# Thermal noise and the smallest unit capacitor in a charge-domain sum

**Result.** When $N$ equal capacitors $C$ are sampled independently at temperature $T$ and then joined without loss of charge, the frozen noise of their sum has the standard deviation

$$\sigma_n=\frac{1}{V_{DD}}\sqrt{\frac{N k_BT}{C}}\quad\text{counts}.$$

Keeping $z$ standard deviations within half a count requires

$$C>C_{\min}=\frac{4z^2Nk_BT}{V_{DD}^2}.$$

**Premises and conventions.**

1. In a compute array of memory cells, each of $N$ equal, linear capacitors receives a one-bit product: $V_{DD}$ for a 1 and zero volts for a 0. The wanted sum is the integer $m$, the number of ones. One plate of every capacitor is grounded.
2. Each capacitor is charged from a stiff, noiseless source through its own switch of resistance $R_s$ at temperature $T$. The switch conducts until thermal equilibrium is reached. Opening it leaves the charge of that instant unchanged.
3. Charge is treated as a continuous classical variable. Resistances have white Johnson noise, independent between resistances and between separate time intervals.
4. The charged capacitors are then joined to a line that has no capacitance of its own, through equal switches of resistance $R$ at temperature $T$. No charge leaves the group.
5. The reader is noiseless and draws no charge. It passes the line voltage through a low-pass filter with unit gain at zero frequency and time constant $\tau$, waits until the filter has settled, and rounds to the nearest allowed count.

Spectral densities are one-sided, so a resistance $R$ has the noise voltage density $4k_BTR$ over frequencies $f\ge 0$.

## Comment 1. At "each capacitor holds a noise of $k_BT/C$"

The energy to put into the Boltzmann factor must include the source. A capacitor with charge $q$ stores $q^2/2C$. A source at voltage $s$ that has supplied this charge has lost the energy $qs$. Together,

$$U(q)=\frac{q^2}{2C}-qs=\frac{(q-Cs)^2}{2C}-\frac{Cs^2}{2}.$$

The last term does not depend on $q$ and cancels on normalisation. The equilibrium distribution is therefore

$$p(q)\propto\exp\left[-\frac{(q-Cs)^2}{2Ck_BT}\right].$$

This is a Gaussian with mean $Cs$ and variance $Ck_BT$. Since $V=q/C$, the voltage has mean $s$ and variance

$$\langle\delta^2\rangle=\frac{Ck_BT}{C^2}=\frac{k_BT}{C},\qquad \delta=V-s.$$

The source voltage $s$ has dropped out of the variance. A capacitor that stores a 0 is as noisy as one that stores a 1, so the noise of the sum will not depend on $m$.

## Comment 2. At "the switch resistance cancels"

The same variance follows from the Johnson noise of the switch. The resistance and the capacitor form a low-pass filter whose squared gain is $1/[1+(2\pi fR_sC)^2]$. For any time constant $\theta$, the substitution $u=2\pi f\theta$ gives

$$\int_0^\infty\frac{df}{1+(2\pi f\theta)^2}=\frac{1}{2\pi\theta}\int_0^\infty\frac{du}{1+u^2}=\frac{1}{4\theta}.$$

With $\theta=R_sC$,

$$\langle\delta^2\rangle=4k_BTR_s\,\frac{1}{4R_sC}=\frac{k_BT}{C}.$$

A larger resistance raises the noise density and narrows the bandwidth by the same factor. This is why $R_s$ is absent from the result.

While the switch conducts, $\delta$ fluctuates in time. When it opens, the charge of that instant stays. From then on $\delta$ is a constant for this one operation, and it varies from one operation to the next. That is the meaning of "frozen": averaging the voltage over a longer time after the switch has opened does not reduce it.

## Comment 3. At "the capacitors are shorted without loss"

The quantity that is not lost is charge. Let capacitor $i$ hold $V_i=s_i+\delta_i$, where $s_i$ is either 0 or $V_{DD}$. The total charge is

$$Q=C\sum_{i=1}^N V_i=C\left(mV_{DD}+\sum_{i=1}^N\delta_i\right).$$

At a common voltage $V$ the same charge is $NCV$, hence

$$V=\frac{Q}{NC}=\frac{mV_{DD}}{N}+\frac1N\sum_{i=1}^N\delta_i.$$

Electrical energy, by contrast, is lost. Without the noise terms, the stored energy before joining minus that after joining is

$$\frac{mCV_{DD}^2}{2}-\frac{NC}{2}\left(\frac{mV_{DD}}{N}\right)^2=\frac{m(N-m)}{2N}\,CV_{DD}^2.$$

This is positive whenever the data contain both zeros and ones. Conservation of energy would therefore give a wrong common voltage; conservation of charge gives the right one.

## Comment 4. At "the noise adds as the square root of $N$"

The variance of a sum contains all pairs:

$$\left\langle\left(\sum_i\delta_i\right)^2\right\rangle=\sum_i\langle\delta_i^2\rangle+\sum_{i\ne j}\langle\delta_i\delta_j\rangle.$$

The second sum vanishes because the $\delta_i$ have zero mean and come from separate switches with independent noise. What remains is $Nk_BT/C$, and the line voltage has the frozen variance

$$\sigma_V^2=\frac{1}{N^2}\,\frac{Nk_BT}{C}=\frac{k_BT}{NC}.$$

To see what independence contributes, suppose instead that each pair had the correlation coefficient $\rho$. The $N(N-1)$ ordered pairs would each add $\rho k_BT/C$, and the sum would have the variance

$$\frac{Nk_BT}{C}\,[1+(N-1)\rho].$$

At $\rho=0$ this is the result used here. At $\rho=1$ the standard deviation would grow as $N$ instead of $\sqrt N$.

## Comment 5. At "expressed in counts"

Raising $m$ by one raises the line voltage by $V_{DD}/N$. This is the size of one count. The reader's estimate before rounding is

$$\hat m=\frac{NV}{V_{DD}}=m+n,\qquad n=\frac{1}{V_{DD}}\sum_{i=1}^N\delta_i,$$

so that

$$\sigma_n=\frac{\sigma_V}{V_{DD}/N}=\frac{N}{V_{DD}}\sqrt{\frac{k_BT}{NC}}=\frac{1}{V_{DD}}\sqrt{\frac{Nk_BT}{C}}.$$

Two opposite trends meet in this line. With $C$ fixed, the noise voltage falls as $1/\sqrt N$, while the voltage of one count falls as $1/N$. Their ratio grows as $\sqrt N$. A longer sum has a quieter line and a less certain count.

## Comment 6. At "joining adds no further noise"

The joining switches are resistances too, so their noise needs an account. Let $e_i(t)$ be the Johnson voltage of joining switch $i$, and $V_L$ the line voltage. The current into capacitor $i$ is

$$C\frac{dV_i}{dt}=\frac{V_L-V_i-e_i}{R}.$$

The line has no capacitance and the reader draws no charge, so these currents sum to zero. This has two consequences. First, $\sum_iV_i$ is constant: the joining switches move charge between capacitors but cannot alter $Q$. Second,

$$V_L(t)=\frac1N\sum_iV_i+\frac1N\sum_ie_i(t)=\frac{Q}{NC}+\frac1N\sum_ie_i(t).$$

The last term is white, with density $N\cdot4k_BTR/N^2=4k_BTR/N$. The reader's filter, by the integral of Comment 2 with $\theta=\tau$, leaves the variance

$$\frac{4k_BTR}{N}\,\frac{1}{4\tau}=\frac{k_BTR}{N\tau}.$$

This noise arises after sampling and is independent of the frozen part. The variances add:

$$\sigma_{\text{total}}^2=\frac{k_BT}{NC}\left(1+\frac{RC}{\tau}\right).$$

The second term tends to zero as $\tau/RC$ grows, and the first is untouched. The frozen variance is thus a floor: no choice of $\tau$ brings the total below it, and slow reading approaches it.

## Comment 7. At "half a count"

Rounding to the nearest integer places the decision thresholds halfway between counts. For $0<m<N$ the answer is correct when $|n|<1/2$. The requirement that $z$ standard deviations fit within this distance is

$$z\sigma_n<\frac12.$$

Both sides are positive, so squaring preserves the inequality:

$$\frac{z^2Nk_BT}{CV_{DD}^2}<\frac14
\quad\Longleftrightarrow\quad
C>\frac{4z^2Nk_BT}{V_{DD}^2}.$$

The factor 4 is the square of the 2 in "half a count".

With the joining noise of Comment 6 retained, the same steps give

$$\frac1C+\frac R\tau<\frac{V_{DD}^2}{4z^2Nk_BT}.$$

The bound on $C$ is therefore necessary for every $\tau$. It becomes sufficient in the limit $R/\tau\to0$.

## Comment 8. At "$z$ standard deviations"

The number $z$ stands for an error probability. A sum of independent Gaussian variables is Gaussian, so $n$ is Gaussian with standard deviation $\sigma_n$. In the slow-reading limit, the probability of a wrong count for $0<m<N$ is

$$P=2\int_{1/(2\sigma_n)}^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\operatorname{erfc}\left(\frac{1}{2\sqrt2\,\sigma_n}\right).$$

At $C=C_{\min}$ the argument is $z/\sqrt2$. For $m=0$ and $m=N$ the probability is $P/2$, because an estimate beyond the end of the scale is rounded back to the end value, which is correct.

## Comment 9. At "the unit capacitor sets the area"

The bound concerns one unit. The whole group needs

$$NC_{\min}=\frac{4z^2N^2k_BT}{V_{DD}^2}.$$

Doubling the number of terms at fixed $z$, $T$ and $V_{DD}$ doubles each unit capacitor and quadruples the total capacitance.

The bound can also be read as an energy. A source at $V_{DD}$ that charges one capacitor from zero delivers the mean charge $CV_{DD}$, and so the mean energy $CV_{DD}^2$. The condition becomes

$$CV_{DD}^2>4z^2N\,k_BT.$$

Each stored 1 must draw more than $4z^2N$ thermal energies from its source, although it contributes a single count.

## Numerical illustration

Take $N=$ 2304 unit capacitors of 1 fF at $T=$ 300 K, with $V_{DD}=$ 0.8 V and a required $z=$ 4. The reading is slow, in the sense $RC/\tau\to0$.

| Quantity | Expression | Value |
|---|---|---|
| Frozen noise of one capacitor | $\sqrt{k_BT/C}$ | 2.04 mV |
| Frozen noise of the joined line | $\sqrt{k_BT/(NC)}$ | 0.0424 mV |
| Voltage of one count | $V_{DD}/N$ | 0.347 mV |
| Noise of the sum | $\sigma_n$ | 0.122 counts |
| Standard deviations in half a count | $1/(2\sigma_n)$ | 4.09 |
| Smallest unit capacitor | $C_{\min}$ | 0.954 fF |
| Wrong-count probability, $0<m<N$ | $P$ | 4.23 × 10⁻⁵ |

The unit capacitor of 1 fF exceeds the minimum of 0.954 fF, so the requirement is met under the stated premises. For $z=$ 5 at the same voltage and temperature, the minimum is 1.49 fF, and the same capacitor fails.

The step in Comment 8 from $z$ standard deviations to an error probability is plotted here as $P$ for $0<m<N$ against the unit capacitor $C$, with $N=$ 2304, $T=$ 300 K and $V_{DD}=$ 0.8 V held fixed and slow reading. The vertical lines mark $C_{\min}$ for $z=$ 4 and $z=$ 5. Between them the probability falls from 6.33 × 10⁻⁵ to 5.73 × 10⁻⁷, so a modest increase in capacitance removes most of the remaining errors.

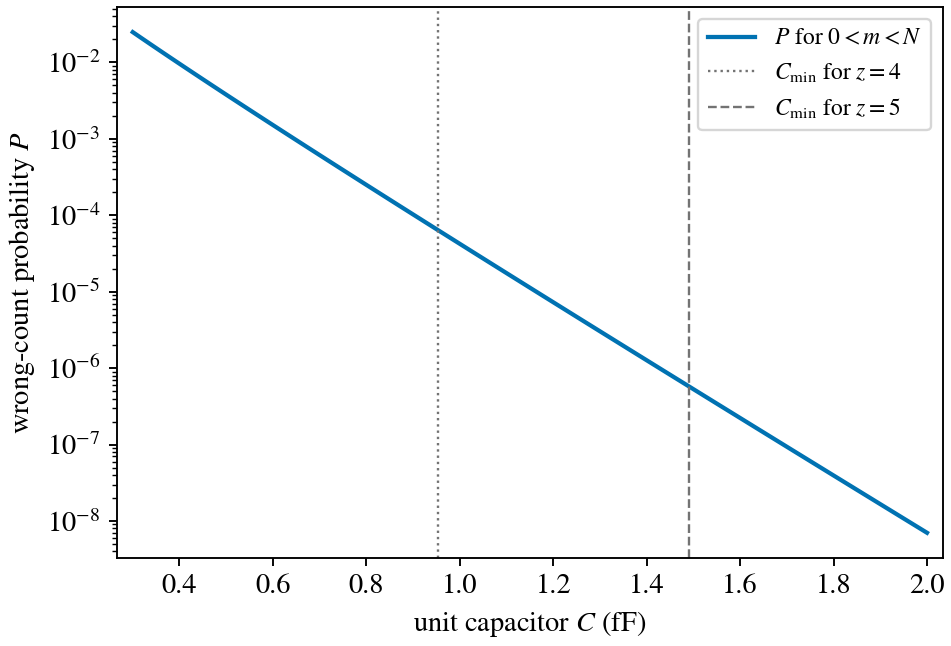

